Magnetic enhancement of bulk ohmic heating

Lecturer: We want the factor by which a steady magnetic field changes the ohmic power of a given rf current in the bulk of a capacitive discharge. The bulk is a slab of thickness d between two plane electrodes, with x normal to them. A uniform magnetic field of magnitude B points along +z, parallel to the electrodes, and the axes x, y, z are right-handed.

The electrons have charge −e, mass m and a uniform, constant density n. They form a cold, nonrelativistic fluid with a uniform drift velocity u, and they lose momentum to a gas at rest at a constant collision frequency ν > 0. The ions are held at rest and keep the bulk neutral. The rf electric field E is electrostatic, is uniform in the bulk and has no z component. The magnetic field of the rf current itself is left out of the model.

Student: Suppose the magnet also changes the density or the collision frequency. What is being compared with what?

Lecturer: We compare two states, one with the magnetic field and one without, at the same n, the same ν and the same angular drive frequency ω. Both are periodic states. An oscillating quantity is written A(t) = Re[A exp(iωt)], where A without a time argument is the complex amplitude and |A| is the peak value. The cycle average of a product A(t)C(t) is then ½ Re(A C*), the star denoting the complex conjugate. We use SI units.

Problem 1. Ohm's law in the magnetic field

Express the electric field through the electron conduction current density J = −enu, and find the mean power per unit volume at B = 0.

Solution

Lecturer: A uniform velocity has no convective derivative and a cold fluid has no pressure force, so the momentum balance is the vector equation

m du/dt = −e(E + u × B) − mνu.   (1)

Its z component is du_z/dt = −νu_z, so u_z vanishes in the periodic state. The vector u × B has the x component u_y B and the y component −u_x B. Define

ω_c = eB/m,   Λ = m/(ne²),

where ω_c is the electron cyclotron frequency. Divide (1) by −e, substitute u = −J/(en) and use B/(en) = Λω_c. This gives

E_x(t) = Λ[dJ_x(t)/dt + νJ_x(t) + ω_c J_y(t)],   (2a)
E_y(t) = Λ[dJ_y(t)/dt + νJ_y(t) − ω_c J_x(t)].   (2b)

Student: You made ω_c positive, but the electron is negative. Where did that sign go?

Lecturer: Into the signs of the two coupling terms. A positive J_x means electrons moving along −x. The force −e u × B then pushes them along −y, which builds a positive J_y. Equation (2b) says the same, since it contributes +ω_c J_x to dJ_y/dt.

For amplitudes, d/dt becomes iω. With s = ν + iω,

E_x = Λ(sJ_x + ω_c J_y),   (3a)
E_y = Λ(sJ_y − ω_c J_x).   (3b)

The mean power per unit volume that the field gives to the electrons is

Q = ½ Re(E_x J_x* + E_y J_y*).   (4)

At B = 0, with the current along x, we have E_x = ΛsJ_x and hence the reference power

Q₀ = ½ Λν|J_x|².   (5)

Problem 2. The Hall current

Prescribe J_x. Find the current along y, called the Hall current, when it flows freely and no transverse field builds up.

Solution

Student: With J_x given, equations (3a) and (3b) still hold three unknowns, J_y, E_x and E_y. Two equations cannot fix them.

Lecturer: The third condition comes from the boundaries, and it is a premise of our result:

E_y = 0, with J_y free.   (6)

It holds in a slab unbounded along y whose potential does not depend on y. It also holds if the y direction closes on itself and the field is uniform along it, because an electrostatic field has zero integral around a closed path.

With (6), equation (3b) gives

J_y = (ω_c/s)J_x.   (7)

Since |s|² = ν² + ω², the squared amplitudes have the ratio

h = |J_y|²/|J_x|² = ω_c²/(ν² + ω²).   (8)

Student: So a current flows along y with no electric field along y. What drives it against the friction?

Lecturer: The magnetic force on the motion along x. With E_y = 0, equation (2b) reads dJ_y/dt + νJ_y = ω_c J_x, so J_x is the source, while friction and inertia limit the response. For J_x(t) = J₀ cos ωt the periodic solution is

J_y(t) = ω_c J₀ (ν cos ωt + ω sin ωt)/(ν² + ω²).

It lags J_x by the angle arctan(ω/ν). Any other solution differs from it by a term proportional to exp(−νt), which dies away.

Problem 3. The power at fixed conduction current

Under condition (6), find the complex resistivity ρ = E_x/J_x and the ratio G = Q/Q₀ at fixed J_x.

Solution

Lecturer: Insert (7) into (3a):

ρ = Λ(s + ω_c²/s).   (9)

Now 1/s = (ν − iω)/(ν² + ω²), so ω_c²/s = h(ν − iω), and

ρ = Λ[ν(1 + h) + iω(1 − h)].   (10)

Student: The same h raises the real part and lowers the imaginary part. Couldn't the two effects cancel in the power?

Lecturer: They cannot, because the imaginary part does not enter the mean power. With E_y = 0 and E_x = ρJ_x, equation (4) becomes

Q = ½ |J_x|² Re ρ = ½ Λν(1 + h)|J_x|².   (11)

Dividing by (5) gives the enhancement factor

G = 1 + ω_c²/(ν² + ω²).   (12)

The imaginary part decides whether the field leads or lags the current. In our convention a positive Im ρ is inductive, so the conduction response is inductive for h < 1 and capacitive for h > 1. At h = 1 it is purely resistive and the power is doubled. This happens at the field

B₂ = (m/e)√(ν² + ω²),   (13)

in terms of which G = 1 + (B/B₂)².

Problem 4. Where the extra power goes

Derive (12) again from the energy balance, and find how the extra power Q − Q₀ depends on ν.

Solution

Student: I distrust (12). The magnetic force is perpendicular to the velocity and does no work. How can it heat anything?

Lecturer: Multiply (2a) by J_x(t) and (2b) by J_y(t), and add. The terms +Λω_c J_x J_y and −Λω_c J_x J_y cancel, which is your statement that the magnetic force does no work. With J²(t) = J_x²(t) + J_y²(t), what remains is

E(t)·J(t) = d/dt[½ ΛJ²(t)] + ΛνJ²(t).   (14)

The bracket equals ½ nmu², the kinetic energy density of the drift. It returns to its starting value after each period, so the cycle average is

Q = ½ Λν(|J_x|² + |J_y|²).   (15)

By (8) this is (1 + h)Q₀, in agreement with (12).

Friction acts on the whole drift, but we prescribed just its x component. The magnetic force turns part of the motion into the y direction, where friction dissipates it too. To maintain J_x, the field E_x must acquire a larger component in phase with the current, and that field supplies all the power. The fraction h/(1 + h) of it is dissipated in the Hall motion.

Student: Then here is another objection. As ν tends to zero, G rises to 1 + ω_c²/ω². You seem to get the strongest ohmic heating with no collisions.

Lecturer: G is a ratio, and its denominator Q₀ tends to zero with ν. The extra power itself is

Q − Q₀ = ½ Λ|J_x|² ω_c² ν/(ν² + ω²).   (16)

At fixed n, J_x, ω and B it vanishes both as ν → 0 and as ν → ∞. Because ν² + ω² ≥ 2νω, with equality at ν = ω, it peaks at ν = ω, where it equals Λ|J_x|²ω_c²/(4ω). The ratio G, in contrast, falls steadily as ν grows, so for B > 0

1 < G < 1 + ω_c²/ω².   (17)

Problem 5. Changing the constraint

Find the ratio of the powers with and without the magnetic field (a) when J_x is fixed but the Hall current is blocked, and (b) when condition (6) holds but E_x is fixed in place of J_x.

Solution

Student: Suppose side walls charge up until they stop the Hall current. The magnet is still there, so some enhancement should survive.

Lecturer: Put J_y = 0 into (3a) and (3b). You get

E_x = ΛsJ_x,   E_y = −Λω_c J_x.

The Hall field E_y now balances the magnetic force. It delivers no power, because no current flows along it, and E_x has the value it had without the magnet. Equation (4) gives Q = Q₀, so in case (a) the ratio is 1. The enhancement requires the Hall current to flow.

Student: Then take (b). If the magnet impedes the current across it, a given field should deliver less power, not more.

Lecturer: At fixed field, J_x = E_x/ρ, and (11) becomes Q = ½ |E_x|² Re ρ/|ρ|². Use (10), and divide by the same expression at h = 0. The ratio at fixed field is

G_E = (1 + h)(ν² + ω²)/[ν²(1 + h)² + ω²(1 − h)²].   (18)

The denominator minus the numerator is

ν²h(1 + h) + ω²h(h − 3) = h(ω_c² + ν² − 3ω²),

where the last step uses h(ν² + ω²) = ω_c². For B > 0 the power at fixed field therefore falls precisely when ω_c² + ν² > 3ω². In that range you are right, and (12) is right too: one and the same magnet lowers the power at fixed field and raises it at fixed current.

Student: And cyclotron resonance? Nothing special happens to (12) at ω_c = ω.

Lecturer: At ω_c = ω, equation (9) gives

ρ = Λν(ν + 2iω)/(ν + iω),

which approaches 2Λν for ν ≪ ω. The resonance is thus a small resistivity. At fixed field the power approaches |E_x|²/(4Λν), which grows without bound as ν → 0. At fixed current the required field shrinks with ρ, and G approaches 2.

Problem 6. Conduction current and total current

Find the power ratio under condition (6) when the total current density, conduction plus displacement, is held fixed.

Solution

Student: The external circuit feeds the electrode with the total current. Why may we hold the electron current fixed?

Lecturer: They are different constraints, and we can convert one into the other. In the bulk the total current density along x has the amplitude

J_T = J_x + iωε₀E_x = D J_x,   D = 1 + iωε₀ρ,

where ε₀ is the vacuum permittivity. Introduce the electron plasma frequency ω_p by ω_p² = ne²/(ε₀m), so that ε₀Λ = 1/ω_p². Then (10) gives

D = 1 + ω²(h − 1)/ω_p² + iων(1 + h)/ω_p².   (19)

Let D₀ be the value of D at h = 0. Replacing J_x by J_T/D in (11), and by J_T/D₀ in (5), gives the ratio at fixed total current:

G_T = G |D₀|²/|D|².   (20)

So G_T approaches G when ωε₀|ρ| ≪ 1 both with and without the magnetic field. Since ρ depends on B, we must evaluate D with the magnet on as well as off.

Problem 7. A chlorine etcher

A chlorine etcher runs at a pressure p = 20 mTorr and a frequency of 13.56 MHz, with B = 3 mT parallel to the electrodes. The electron conduction current density has the amplitude |J_x| = 50 A/m², and condition (6) holds. Model the discharge with four assumed parameters: a gas temperature T = 300 K, a momentum-transfer rate coefficient K = 10⁻¹³ m³/s, an electron density n = 10¹⁶ m⁻³ and a bulk thickness d = 3 cm. Treat the gas as ideal, with density N, and take ν = KN. Find G and the bulk ohmic power per unit electrode area, and compare with the other constraints.

Solution

Student: If the plasma contains negative ions, the electron density differs from the positive-ion density. Which one belongs in Λ?

Lecturer: The electron density. Ions of both signs are at rest in our model and carry no current. The density sets the absolute power through Λ, but it cancels from G.

The pressure is 2.67 Pa. With Boltzmann's constant k_B, the gas density is N = p/(k_B T) = 6.44 × 10²⁰ m⁻³. The three rates are

ν = 6.44 × 10⁷ s⁻¹,
ω = 8.52 × 10⁷ s⁻¹,
ω_c = 5.28 × 10⁸ s⁻¹.

Equation (8) gives h = 24.4, and therefore

G = 25.4.

Student: That is a large factor for a field of 3 mT.

Lecturer: The field has to be compared with B₂, which by (13) is 0.607 mT. Ours is 4.94 times as large, and that number is also the ratio of the Hall current amplitude to the driven one. The Hall current density has the amplitude 247 A/m², and the Hall motion accounts for 96.1 percent of the dissipation.

Without the magnet, the real part of the resistivity is Λν = 0.228 Ω m. With it, the real part is 5.81 Ω m. By (5) and (11), the powers per unit electrode area are

Q₀d = 8.57 W/m² without the field,
Qd = 218 W/m² with the field.

To drive the same current, the bulk field amplitude |E_x| = |ρ||J_x| rises from 18.9 V/m to 458 V/m. Since h > 1, the conduction response has changed from inductive to capacitive.

Student: And if we had held something else fixed?

Lecturer: Here ω_p = 5.64 × 10⁹ s⁻¹, so (19) gives |D₀|² = 0.9995 and |D|² = 1.0107. At fixed total current, (20) yields G_T = 25.1, which is 1.1 percent below G. At fixed bulk field the outcome is reversed: the condition ω_c² + ν² > 3ω² is met, and (18) gives G_E = 0.0435. With the Hall current blocked, the ratio is 1.

The plot below shows the three power ratios against B, with n, ν and ω held at the etcher's values. At fixed conduction current the ratio passes through 2 at B₂ = 0.607 mT and then grows nearly as B², and G_T stays close to G, slipping below it at the strongest fields. At fixed bulk field the power first rises to a modest maximum, but it drops below its unmagnetized value beyond B = 0.755 mT, where ω_c² + ν² = 3ω².

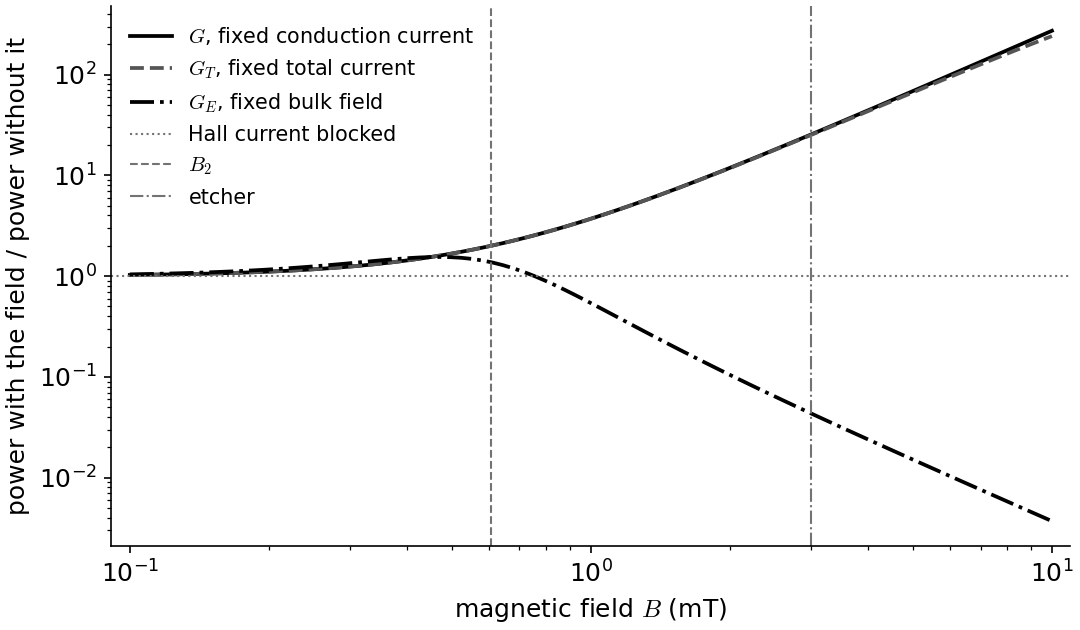

Student: You assumed K, though. How much of the answer rests on that choice?

Lecturer: The numbers belong to the model, and the assumed parameters enter G through ν = Kp/(k_B T). Halving K gives G = 34.6, and doubling it gives G = 12.7. By (17), no choice of K or T can raise G above 39.4 at this frequency and magnetic field.

For the assumed values, with uniform cold electrons, ions at rest, unchanged n and ν, a free Hall current and zero Hall field, the field of 3 mT at 20 mTorr multiplies the bulk ohmic power at fixed electron conduction current by 1 + ω_c²/(ν² + ω²) = 25.4.